\section{Effective end-spin exchange through a singlet mediator}

\subsection{Premises and conventions}

Four quantum dots in a line hold one electron each. Every electron occupies a single orbital and valley state, so that its spin is its only degree of freedom. The magnetic field is zero, and the exchange is isotropic and acts between neighbours alone. The spin operators $\mathbf S_1,\dots,\mathbf S_4$ are dimensionless, with $\mathbf S_i^2=3/4$, and the Hamiltonian is
\begin{equation}
H=H_0+V,\qquad H_0=J\,\mathbf S_2\cdot\mathbf S_3,\qquad
V=j\,(\mathbf S_1\cdot\mathbf S_2+\mathbf S_3\cdot\mathbf S_4),
\label{eq:H}
\end{equation}
with energies $J>0$ and $j>0$. In this convention a positive coupling is antiferromagnetic, and it equals the triplet energy minus the singlet energy of an isolated pair, because $\mathbf S_i\cdot\mathbf S_k$ is $-3/4$ in the singlet and $1/4$ in the triplet.

For $j=0$ the middle pair has a singlet at $E_0=-3J/4$ and a triplet at $E_0+J$. The end spins are then free, so the level $E_0$ of the chain is fourfold degenerate. The task is to find how $V$ splits these four states.

\subsection{Sum and difference operators}

Define for the middle pair and for the end pair
\begin{equation}
\mathbf T=\mathbf S_2+\mathbf S_3,\quad \mathbf D=\mathbf S_2-\mathbf S_3,\quad
\mathbf t=\mathbf S_1+\mathbf S_4,\quad \mathbf d=\mathbf S_1-\mathbf S_4 .
\end{equation}
Inserting $\mathbf S_{2,3}=(\mathbf T\pm\mathbf D)/2$ and $\mathbf S_{1,4}=(\mathbf t\pm\mathbf d)/2$ into $V$, the mixed products cancel and
\begin{equation}
V=\frac j2\,(\mathbf T\cdot\mathbf t+\mathbf D\cdot\mathbf d).
\label{eq:V}
\end{equation}

Let $|s\rangle$ be the singlet of the middle pair. Its total spin vanishes, $\mathbf T|s\rangle=0$, hence $\mathbf S_3|s\rangle=-\mathbf S_2|s\rangle$. Define three states, for $a=x,y,z$, by
\begin{equation}
|t_a\rangle=D_a|s\rangle=2S_{2a}|s\rangle .
\end{equation}
The operator $D_a$ changes sign when spins 2 and 3 are interchanged, and $|s\rangle$ does so too; $|t_a\rangle$ is therefore symmetric and belongs to the triplet. The spin-1/2 product rule $S_{2a}S_{2b}=\delta_{ab}/4+(i/2)\sum_c\epsilon_{abc}S_{2c}$ and $\langle s|\mathbf S_2|s\rangle=0$ give
\begin{equation}
\langle t_a|t_b\rangle=4\langle s|S_{2a}S_{2b}|s\rangle=\delta_{ab}.
\end{equation}
The three states are thus an orthonormal basis of the triplet. Conversely, $D_b|t_a\rangle$ is antisymmetric and so proportional to $|s\rangle$, with the coefficient $\langle s|D_b|t_a\rangle=\langle t_b|t_a\rangle=\delta_{ab}$:
\begin{equation}
D_b|t_a\rangle=\delta_{ab}|s\rangle .
\label{eq:D}
\end{equation}
The end pair obeys the same relations, with singlet $|\sigma\rangle$, triplet states $|\tau_a\rangle=d_a|\sigma\rangle$ and $d_b|\tau_a\rangle=\delta_{ab}|\sigma\rangle$.

\subsection{Elimination of the middle triplet}

Let $P$ project on the middle singlet and $Q=1-P$ on the middle triplet. Write an eigenstate of $H$ with energy $E_0+\varepsilon$ as $|s\rangle|\varphi\rangle+|\chi\rangle$, where $|\varphi\rangle$ is a state of the end spins and $Q|\chi\rangle=|\chi\rangle$. From Eq.~\eqref{eq:V} and $\mathbf T|s\rangle=0$,
\begin{equation}
V|s\rangle|\varphi\rangle=\frac j2\sum_a|t_a\rangle\,d_a|\varphi\rangle .
\label{eq:Vs}
\end{equation}
The right side lies wholly in the middle triplet, so $PVP=0$ and no splitting arises at first order in $j$. The two projections of the eigenvalue equation are
\begin{align}
\varepsilon\,|s\rangle|\varphi\rangle&=PV|\chi\rangle, \label{eq:P}\\
(\varepsilon-J-QVQ)\,|\chi\rangle&=QV|s\rangle|\varphi\rangle . \label{eq:Q}
\end{align}

The size of the terms on the left of Eq.~\eqref{eq:Q} follows from the norm of $V$. Each product $\mathbf S_i\cdot\mathbf S_k$ has norm $3/4$, so $\|V\|\le 3j/2$. By Weyl's inequality for Hermitian matrices, the four levels that start at $E_0$ have $|\varepsilon|\le 3j/2$. Also $\|QVQ\|\le 3j/2$. For $3j<J$ the operator in Eq.~\eqref{eq:Q} can therefore be inverted, and its inverse on the middle triplet is $-J^{-1}[1+O(j/J)]$. Substitution of $|\chi\rangle$ into Eq.~\eqref{eq:P} gives, with Eq.~\eqref{eq:Vs} and the orthonormality of the $|t_a\rangle$,
\begin{equation}
\varepsilon|\varphi\rangle=-\frac{j^2}{4J}\sum_{a,b}\langle t_a|t_b\rangle d_ad_b|\varphi\rangle+O(j^3/J^2)
=-\frac{j^2}{4J}\,\mathbf d^2|\varphi\rangle+O(j^3/J^2).
\end{equation}
Since $\mathbf S_1$ and $\mathbf S_4$ commute,
\begin{equation}
\mathbf d^2=\mathbf S_1^2+\mathbf S_4^2-2\,\mathbf S_1\cdot\mathbf S_4=\frac32-2\,\mathbf S_1\cdot\mathbf S_4 .
\end{equation}
The effective Hamiltonian of the end spins to second order in $j$ is therefore
\begin{equation}
H_{\rm eff}^{(2)}=-\frac{3J}{4}-\frac{3j^2}{8J}+J_{\rm eff}^{(2)}\,\mathbf S_1\cdot\mathbf S_4,
\qquad J_{\rm eff}^{(2)}=\frac{j^2}{2J}.
\label{eq:second}
\end{equation}
The coupling is positive, hence antiferromagnetic. Its sign has two sources: the second-order energy is negative, and the singlet makes spins 2 and 3 act with opposite signs, which puts the difference $\mathbf S_1-\mathbf S_4$ into $\mathbf d^2$.

\subsection{Closed form of the splitting}

The relations for $\mathbf D$ and $\mathbf d$ also solve the chain without an expansion, which fixes the correction to Eq.~\eqref{eq:second}. Total spin is conserved, and the sixteen states separate as follows.

\emph{Total spin 0.} From $|s\sigma\rangle$ the operator $\mathbf D\cdot\mathbf d$ produces $\sum_a|t_a\tau_a\rangle$, of norm $\sqrt3$. Let $|0\rangle$ be this state divided by $\sqrt3$. It has total spin 0, since $\mathbf D\cdot\mathbf d$ is a scalar under rotation of all spins. Two spins 1 that combine to total spin $S$ have
\begin{equation}
\mathbf T\cdot\mathbf t=\frac{S(S+1)-4}{2},
\label{eq:Tt}
\end{equation}
which is $-2$ for $S=0$. The operator $\mathbf D\cdot\mathbf d$ has no diagonal element in $|0\rangle$, because it turns the middle triplet into the singlet. In the basis $|s\sigma\rangle,|0\rangle$ the matrix of $H-E_0$ is
\begin{equation}
\begin{pmatrix}0&\sqrt3\,j/2\\ \sqrt3\,j/2&J-j\end{pmatrix},
\end{equation}
so that $\varepsilon(\varepsilon-J+j)=3j^2/4$. The lower root is
\begin{equation}
\varepsilon_S=\frac{J-j-R_S}{2},\qquad R_S=\sqrt{J^2-2Jj+4j^2}.
\label{eq:ES}
\end{equation}

\emph{Total spin 1, end triplet.} Here $\mathbf T\cdot\mathbf t$ gives zero on both $|s\tau_a\rangle$ and $|t_a\sigma\rangle$, since one of the two pairs is a singlet. By Eq.~\eqref{eq:D} and its counterpart for the end pair, $\mathbf D\cdot\mathbf d$ turns each of these states into the other with coefficient 1. For each $a$ the matrix of $H-E_0$ is
\begin{equation}
\begin{pmatrix}0&j/2\\ j/2&J\end{pmatrix},
\end{equation}
and its lower root is
\begin{equation}
\varepsilon_T=\frac{J-R_T}{2},\qquad R_T=\sqrt{J^2+j^2}.
\label{eq:ET}
\end{equation}

\emph{Remaining states.} The two upper roots are $(J-j+R_S)/2$ and $(J+R_T)/2$. The eight states in which both pairs are triplets and the total spin is 1 or 2 are orthogonal to $|0\rangle$. Equation~\eqref{eq:D} gives $\mathbf D\cdot\mathbf d\,|t_a\tau_b\rangle=\delta_{ab}|s\sigma\rangle$, so $\mathbf D\cdot\mathbf d$ annihilates these eight states. By Eq.~\eqref{eq:Tt} they lie at $\varepsilon=J-j/2$ for total spin 1 and at $\varepsilon=J+j/2$ for total spin 2. The multiplicities add up to $2+6+3+5=16$.

For $0<j<J$ both $\varepsilon_S$ and $\varepsilon_T$ are negative, because $R_S>J-j$ and $R_T>J$, while the other levels have $\varepsilon>0$. The four lowest states are thus one singlet and one triplet. Assign them to the end-spin states $|\sigma\rangle$ and $|\tau_a\rangle$ from which they evolve as $j$ grows from zero. On this four-dimensional space the Hamiltonian is
\begin{equation}
H_{\rm eff}=E_0+\frac{\varepsilon_S+3\varepsilon_T}{4}+J_{\rm eff}\,\mathbf S_1\cdot\mathbf S_4,
\qquad J_{\rm eff}=\varepsilon_T-\varepsilon_S=\frac{j+R_S-R_T}{2}.
\label{eq:exact}
\end{equation}
The values $-3/4$ and $1/4$ of $\mathbf S_1\cdot\mathbf S_4$ reproduce $E_0+\varepsilon_S$ and $E_0+\varepsilon_T$, which confirms the form. Here $\mathbf S_1$ and $\mathbf S_4$ act on the assigned labels, and these coincide with the bare end spins in the limit $j/J\to0$.

The sign holds throughout $0<j<J$. One has
\begin{equation}
(j+R_S)^2-R_T^2=2j\,(R_S-J+2j),\qquad R_S^2-(J-2j)^2=2Jj>0 .
\end{equation}
The second relation gives $R_S>|J-2j|\ge J-2j$, so the first difference is positive and $J_{\rm eff}>0$.

\subsection{Expansion and meaning of the locked singlet}

Put $x=j/J$. The binomial series of the two roots are
\begin{equation}
\frac{R_S}{J}=1-x+\frac{3x^2}{2}+\frac{3x^3}{2}+O(x^4),\qquad
\frac{R_T}{J}=1+\frac{x^2}{2}+O(x^4).
\end{equation}
In Eq.~\eqref{eq:exact} the linear terms cancel, and
\begin{equation}
J_{\rm eff}=\frac{j^2}{2J}\left[1+\frac{3j}{2J}+O\!\left(\frac{j^2}{J^2}\right)\right].
\label{eq:series}
\end{equation}
The leading term agrees with Eq.~\eqref{eq:second}. The first relative correction is linear in $j/J$ and positive.

The leading term falls increasingly below the closed form as $j/J$ grows, whereas the linear correction follows the closed form closely at small $j/J$ and overshoots it towards the right edge of the figure. Plotted is $J_{\rm eff}/J$ against $j/J$, the only parameter on which this ratio depends, from Eq.~\eqref{eq:exact}, Eq.~\eqref{eq:second} and Eq.~\eqref{eq:series} without its remainder.

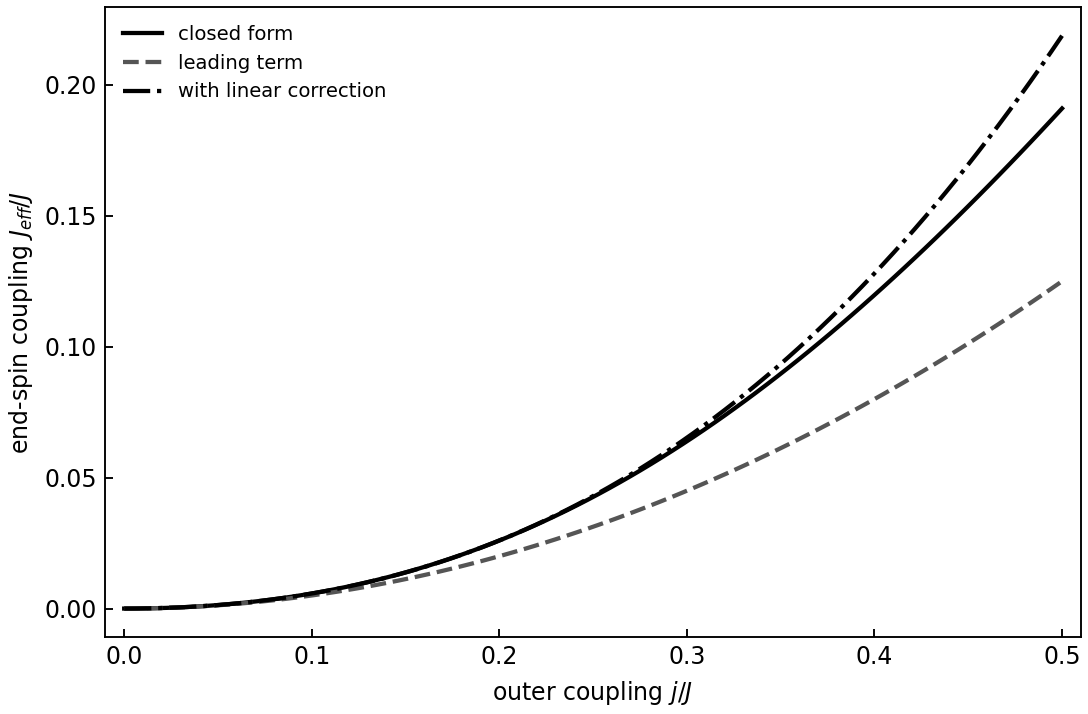

The middle pair is a singlet up to a triplet admixture, whose weight follows from the energies. The projector on the middle triplet is $3/4+\mathbf S_2\cdot\mathbf S_3$. The Hellmann--Feynman theorem, applied to a level of fixed total spin and fixed spin projection that is nondegenerate within that sector, gives $\langle\mathbf S_2\cdot\mathbf S_3\rangle=\partial E/\partial J$. With $E=-3J/4+\varepsilon$ the weight is $w=\partial\varepsilon/\partial J$. Equations~\eqref{eq:ES} and \eqref{eq:ET} then yield
\begin{equation}
w_S=\frac12\left(1-\frac{J-j}{R_S}\right)=\frac{3j^2}{4J^2}+O(x^3),\qquad
w_T=\frac12\left(1-\frac{J}{R_T}\right)=\frac{j^2}{4J^2}+O(x^4).
\label{eq:w}
\end{equation}
The locking of the middle pair is thus a statement about the limit of small $j/J$, in which both weights vanish quadratically.

\subsection{Exchange time of the end spins}

The assigned state $|{\uparrow\downarrow}\rangle$ of the end spins is $(|\sigma\rangle+|\tau_0\rangle)/\sqrt2$, with $|\sigma\rangle=(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$ and $|\tau_0\rangle=(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$. Under Eq.~\eqref{eq:exact} the two components acquire the relative phase $J_{\rm eff}t/\hbar$. When this phase reaches $\pi$, the relative sign is reversed and the state is $|{\downarrow\uparrow}\rangle$ up to an overall phase. With $\hbar=h/2\pi$ the exchange time is
\begin{equation}
t_{\rm ex}=\frac{\pi\hbar}{J_{\rm eff}}=\frac{h}{2J_{\rm eff}} .
\label{eq:time}
\end{equation}

\subsection{Numerical illustration}

Consider a linear four-dot Si/SiGe array that meets the premises above, with $J/h=200$\,MHz for the middle pair and $j/h=20$\,MHz for each outer pair. Then $j/J=0.10$ and $3j/J=0.30$, so the condition $3j<J$ of the elimination is met. The results are:

\begin{center}
\begin{tabular}{lcc}
\hline
Form of the coupling & $J_{\rm eff}/h$ (MHz) & $t_{\rm ex}$ (ns)\\
\hline
Leading term, Eq.~\eqref{eq:second} & 1.000 & 500.0\\
With the linear correction, Eq.~\eqref{eq:series} & 1.150 & 434.8\\
Closed form, Eq.~\eqref{eq:exact} & 1.153 & 433.7\\
\hline
\end{tabular}
\end{center}

The closed form exceeds the leading term by 15.3\%. The weight of the middle triplet is 0.901\% in the lowest singlet and 0.248\% in the lowest triplet. The next level of the chain lies 182.2\,MHz, in units of $h$, above the lowest triplet. The end spins of this array are therefore coupled antiferromagnetically with $J_{\rm eff}/h=1.15$\,MHz.